\section{Appendix: Precursor stoichiometry and the hydrogen-limited growth rate}

\subsection{Premises and conventions}

A silicon surface at a uniform, constant temperature $T$ is exposed to a single hydride $\mathrm{Si}_a\mathrm{H}_b$. The growth rate $R$ is the number of silicon atoms incorporated per unit area and time. The model consists of four premises.

\begin{enumerate}
\item[(P1)] \emph{Sites.} The surface has $N$ sites per unit area, each able to bind one hydrogen atom. Growth reproduces the surface, so $N$ is constant. The sites are grouped in pairs, each pair is either empty or doubly occupied, and different pairs are occupied independently. The occupied fraction is $\theta$, and the hydrogen content per unit area is $N\theta$.

\item[(P2)] \emph{Adsorption.} The precursor is an ideal gas of molecular mass $M$, at temperature $T$ and at partial pressure $p$ next to the surface. An incident molecule reacts with probability $s$ if it meets $n\ge 1$ empty pairs, and is reflected otherwise. The probability $s$ is independent of coverage and temperature.

\item[(P3)] \emph{Retention.} A molecule that reacts leaves all $a$ silicon atoms in the film and all $b$ hydrogen atoms on surface sites. Its decomposition is treated as instantaneous, so intermediate fragments store neither element. No silicon leaves the surface, and no hydrogen is buried in the film.

\item[(P4)] \emph{Desorption.} Hydrogen has a single exit: an occupied pair emits one $\mathrm{H}_2$ molecule with probability $k$ per unit time. The constant $k$ depends neither on the coverage nor on the precursor that supplied the hydrogen.
\end{enumerate}

The rate constant is given the Arrhenius form, with a constant prefactor $\nu$ and a constant barrier $E_d$:
\begin{equation}
k=\nu\exp\left(-\frac{E_d}{k_BT}\right).
\label{eq:arrhenius}
\end{equation}
There are $N\theta/2$ occupied pairs per unit area, so the flux of desorbing molecules is $\Phi=kN\theta/2$. Each molecule removes two atoms, and the loss of hydrogen atoms is $2\Phi=kN\theta$. Thus $k$ is also the first-order loss rate of H atoms.

By (P2) the incident flux follows from the Hertz--Knudsen formula,
\begin{equation}
F=\frac{p}{\sqrt{2\pi Mk_BT}}.
\label{eq:flux}
\end{equation}
By (P1) the probability of meeting $n$ empty pairs is $(1-\theta)^n$. The number of molecules that react per unit area and time is therefore
\begin{equation}
J=Fs\,(1-\theta)^n .
\label{eq:J}
\end{equation}

\subsection{Silicon and hydrogen balances}

According to (P3), every reaction adds $a$ silicon atoms and $b$ hydrogen atoms. Together with the loss term of (P4), this gives
\begin{equation}
R=aJ,\qquad N\frac{d\theta}{dt}=bJ-kN\theta .
\label{eq:balances}
\end{equation}
Solving the second equation for $J$ and inserting the result in the first eliminates the adsorption law:
\begin{equation}
R=\frac{a}{b}\,N\left(k\theta+\frac{d\theta}{dt}\right).
\label{eq:general}
\end{equation}
Integration over a time $t$ gives the number of silicon atoms deposited per unit area,
\begin{equation}
Q(t)=\frac{a}{b}\,N\left[k\int_0^t\theta(t')\,dt'+\theta(t)-\theta(0)\right]
\le\frac{a}{b}\,N\,(kt+1),
\label{eq:integrated}
\end{equation}
where the inequality uses $0\le\theta\le1$. No assumption on the time dependence of $F$ has entered. The long-time average of the growth rate therefore cannot exceed $(a/b)kN$, whether the supply is continuous or pulsed.

In a steady state the derivative in Eq.~\eqref{eq:general} vanishes. With $\theta_s$ the steady coverage,
\begin{equation}
R=\frac{a}{b}\,kN\theta_s=\frac{2a}{b}\,\Phi .
\label{eq:steady}
\end{equation}
The second form expresses the overall reaction $\mathrm{Si}_a\mathrm{H}_b\to a\,\mathrm{Si}+(b/2)\,\mathrm{H}_2$. Pressure, molecular mass and reaction probability affect the steady rate through the single quantity $\theta_s$.

\subsection{The steady coverage}

For a constant flux, define the ratio of the hydrogen supply to an empty surface to the hydrogen loss from a full one,
\begin{equation}
\lambda=\frac{bFs}{kN}.
\label{eq:lambda}
\end{equation}
Dividing the hydrogen balance in Eq.~\eqref{eq:balances} by $kN$ gives
\begin{equation}
\frac{1}{k}\frac{d\theta}{dt}=g(\theta),\qquad g(\theta)=\lambda(1-\theta)^n-\theta .
\label{eq:ode}
\end{equation}
At the ends of the interval, $g(0)=\lambda>0$ and $g(1)=-1$. In between, the slope is $g'(\theta)=-n\lambda(1-\theta)^{n-1}-1\le-1$. Hence $g$ has one zero in $0<\theta<1$ and no other, and this zero satisfies
\begin{equation}
\lambda(1-\theta_s)^n=\theta_s .
\label{eq:root}
\end{equation}
For the deviation $\delta=\theta-\theta_s$, the mean value theorem gives $d\delta/dt=kg'(\xi)\,\delta$ with $\xi$ between $\theta$ and $\theta_s$. Since $g'\le-1$, it follows that $|\delta(t)|\le|\delta(0)|\,e^{-kt}$. The steady state is thus reached from any initial coverage.

For $n=2$, Eq.~\eqref{eq:root} becomes $\lambda u^2+u-1=0$ in the empty fraction $u=1-\theta_s$. The positive root is $u=(\sqrt{1+4\lambda}-1)/(2\lambda)$, and rationalising the numerator yields
\begin{equation}
\theta_s=1-\frac{2}{1+\sqrt{1+4\lambda}}\qquad(n=2).
\label{eq:n2}
\end{equation}

\subsection{The saturation limit}

For any $n\ge1$, Eq.~\eqref{eq:root} gives $1-\theta_s=(\theta_s/\lambda)^{1/n}$, which is smaller than $\lambda^{-1/n}$ because $\theta_s<1$. Inserting this in Eq.~\eqref{eq:steady} brackets the rate:
\begin{equation}
1-\lambda^{-1/n}<\frac{R}{(a/b)\,kN}<1 .
\label{eq:bracket}
\end{equation}
The two bounds meet as $\lambda\to\infty$. Under (P1)--(P4), the steady growth rate therefore tends from below to
\begin{equation}
R_{\mathrm{sat}}=\frac{a}{b}\,kN .
\label{eq:result}
\end{equation}
This is the hydrogen-limited rate. It contains none of $p$, $M$, $s$ and $n$, so the precursor enters through its ratio of silicon to hydrogen alone. By Eq.~\eqref{eq:bracket}, the condition $\lambda\ge\varepsilon^{-n}$ is sufficient for $R$ to lie within a fraction $\varepsilon$ of $R_{\mathrm{sat}}$.

The response to pressure follows from the logarithm of Eq.~\eqref{eq:root}, $\ln\lambda=\ln\theta_s-n\ln(1-\theta_s)$. Differentiation gives $d\ln\lambda/d\ln\theta_s=1+n\theta_s/(1-\theta_s)$. At fixed temperature $\lambda\propto p$ and $R\propto\theta_s$, so the order of growth in pressure is the reciprocal of this expression:
\begin{equation}
\mu=\left(\frac{\partial\ln R}{\partial\ln p}\right)_T
=\frac{d\ln\theta_s}{d\ln\lambda}
=\frac{1-\theta_s}{1+(n-1)\theta_s}.
\label{eq:order}
\end{equation}
Because $\mu>0$, the steady coverage increases strictly with $\lambda$.

At fixed pressure, Eqs.~\eqref{eq:arrhenius}, \eqref{eq:flux} and \eqref{eq:lambda} give $k_BT^2\,d\ln k/dT=E_d$ and $k_BT^2\,d\ln\lambda/dT=-E_d-k_BT/2$. Applying the chain rule to $R\propto k\theta_s$ then gives the apparent activation energy
\begin{equation}
E_{\mathrm{app}}=k_BT^2\left(\frac{\partial\ln R}{\partial T}\right)_p
=E_d-\mu\left(E_d+\frac{k_BT}{2}\right).
\label{eq:Eapp}
\end{equation}
As $\theta_s\to1$, the order $\mu$ tends to zero and $E_{\mathrm{app}}$ tends to the desorption barrier.

\subsection{Comparison of precursors}

Consider the silanes $\mathrm{Si}_a\mathrm{H}_{2a+2}$ on the same surface, at the same temperature and with the same $n$. Quantities are now labelled by $a$, with $a=1$ for monosilane, and $\theta_a$ denotes the steady coverage. By (P1) and (P4), the factor $kN$ is common to all members and cancels from the ratio of rates:
\begin{equation}
\frac{R_a}{R_1}=\frac{a/(2a+2)}{1/4}\,\frac{\theta_a}{\theta_1}
=\frac{2a}{a+1}\,\frac{\theta_a}{\theta_1}.
\label{eq:ratio}
\end{equation}
When both surfaces approach saturation, the ratio tends to $2a/(a+1)$. This is $4/3$ for disilane and $3/2$ for trisilane, and it rises towards $2$ with increasing chain length.

At finite supply the coverages also matter. For equal partial pressures, Eqs.~\eqref{eq:flux} and \eqref{eq:lambda} give
\begin{equation}
\frac{\lambda_a}{\lambda_1}=\frac{a+1}{2}\,\frac{s_a}{s_1}\sqrt{\frac{M_1}{M_a}} .
\label{eq:lamratio}
\end{equation}
If $\lambda_a>\lambda_1$, the monotonic dependence established by Eq.~\eqref{eq:order} implies $\theta_1<\theta_a<1$, and Eq.~\eqref{eq:ratio} yields
\begin{equation}
\frac{2a}{a+1}<\frac{R_a}{R_1}<\frac{2a}{a+1}\,\frac{1}{\theta_1}.
\label{eq:ratiobounds}
\end{equation}
Each rate is bounded above by its own saturation value, but the ratio of two rates then approaches its limit from above, because the monosilane surface is the farther from saturation.

The numbers $a$ and $b$ in Eq.~\eqref{eq:balances} count the atoms that a reaction leaves behind. To make this dependence explicit, modify (P3) for $a\ge2$ so that a fixed fraction $f$ of the reactions returns one $\mathrm{SiH}_4$ molecule to the gas, where it is carried away. The balances keep their form with $a$ replaced by $a-f$ and $b$ by $2a+2-4f$, and the same steps give
\begin{equation}
R_{\mathrm{sat}}(f)=\frac{a-f}{2a+2-4f}\,kN .
\label{eq:return}
\end{equation}
The derivative of the coefficient with respect to $f$ is $(2a-2)/(2a+2-4f)^2$, which is positive. The coefficient thus rises from $a/(2a+2)$ at $f=0$ to $1/2$ at $f=1$, the latter value being the same for every chain length.

\subsection{Numerical illustration: trisilane on Si(100)}

Take a model Si(100) surface at $T=720$~K under trisilane, $\mathrm{Si}_3\mathrm{H}_8$, at $p=0.1$~Pa, with (P1)--(P4) in their original form. The crystal is a diamond lattice with an assumed cubic cell edge $d=0.54$~nm, and each atom of the top layer is assumed to carry one site. A cell holds eight atoms in four (100) layers, so the atomic density is $8/d^3$ and $N=2/d^2=6.86$~nm$^{-2}$. Dividing Eq.~\eqref{eq:steady} by the atomic density gives the growth velocity
\begin{equation}
v=\frac{Rd^3}{8}=\frac{a}{b}\,\frac{kd}{4}\,\theta_s .
\label{eq:velocity}
\end{equation}

The assumed kinetic parameters are $\nu=1 \times 10^{15}$~s$^{-1}$, $E_d=2.4$~eV, $n=2$ and $s_3=0.1$. For comparison at the same pressure, monosilane and disilane are given the assumed values $s_1=0.001$ and $s_2=0.03$. The molecular masses are $M_1=32.12$, $M_2=62.22$ and $M_3=92.32$~amu. All results below belong to this model.

Equation~\eqref{eq:arrhenius} gives $k=0.0159$~s$^{-1}$, so a full surface loses $kN=0.109$ hydrogen atoms per nm$^2$ and second. With $a/b=3/8$, the hydrogen-limited rate of trisilane is
\begin{equation}
R_{\mathrm{sat}}=\tfrac{3}{8}\,kN=0.0408\ \mathrm{nm^{-2}\,s^{-1}} .
\label{eq:number}
\end{equation}
This corresponds to a velocity of $0.804$~pm\,s$^{-1}$, or one atomic layer every $168$~s. At the stated pressure, Eqs.~\eqref{eq:flux}, \eqref{eq:lambda}, \eqref{eq:n2} and \eqref{eq:velocity} give the following values.

\begin{center}
\begin{tabular}{lccccc}
\hline
Precursor & $a/b$ & $F$ (nm$^{-2}$\,s$^{-1}$) & $\lambda$ & $\theta_s$ & $v$ (pm\,s$^{-1}$) \\
\hline
$\mathrm{SiH}_4$ & $1/4$ & $1730$ & $63.6$ & $0.882$ & $0.473$ \\
$\mathrm{Si}_2\mathrm{H}_6$ & $1/3$ & $1240$ & $2060$ & $0.978$ & $0.699$ \\
$\mathrm{Si}_3\mathrm{H}_8$ & $3/8$ & $1020$ & $7510$ & $0.989$ & $0.794$ \\
\hline
\end{tabular}
\end{center}

The trisilane rate lies $1.15$\% below $R_{\mathrm{sat}}$, within the bound $\lambda^{-1/2}$ of Eq.~\eqref{eq:bracket}. Its order in pressure is $\mu=0.0058$, and its apparent activation energy is $E_{\mathrm{app}}=2.386$~eV. The ratios to monosilane are $R_2/R_1=1.48$ and $R_3/R_1=1.68$, above their saturation limits $4/3$ and $3/2$ as Eq.~\eqref{eq:ratiobounds} requires. Although trisilane reacts with an empty surface $100$ times as readily as monosilane in this model, no increase of $s_3$ could raise $R_3/R_1$ above $3/(2\theta_1)=1.70$.

Compared with monosilane, disilane and trisilane saturate at much lower pressures, but their limiting velocities are higher only by the factors $4/3$ and $3/2$. The figure shows the velocity of Eq.~\eqref{eq:velocity} against $p$ at $T=720$~K, with $n=2$ and the other parameters as above. Each curve rises towards its own hydrogen-limited value $(a/b)\,kd/4$: the reaction probability sets the pressure at which the plateau is approached, but not its height.

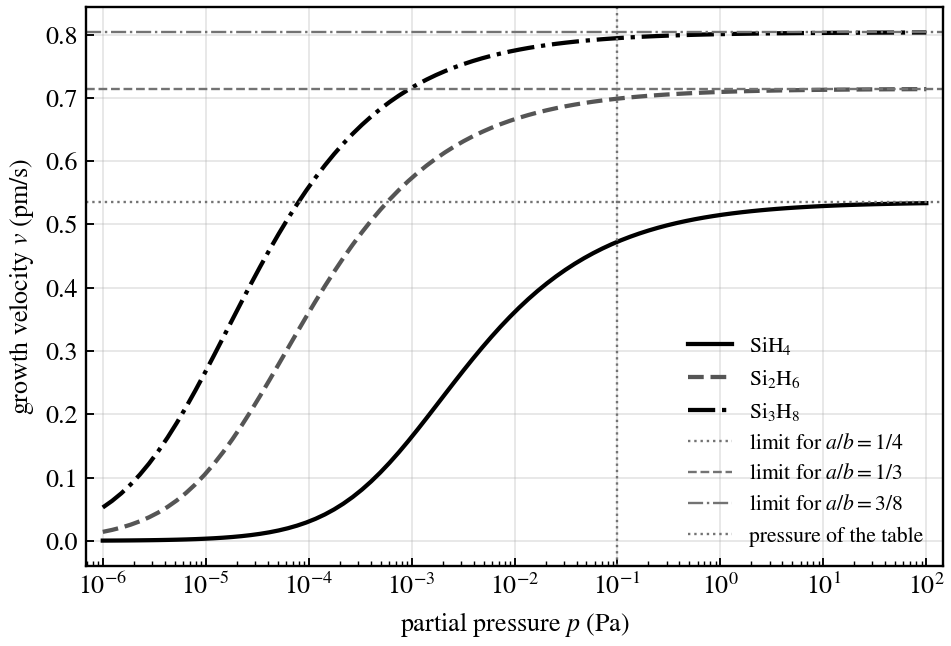

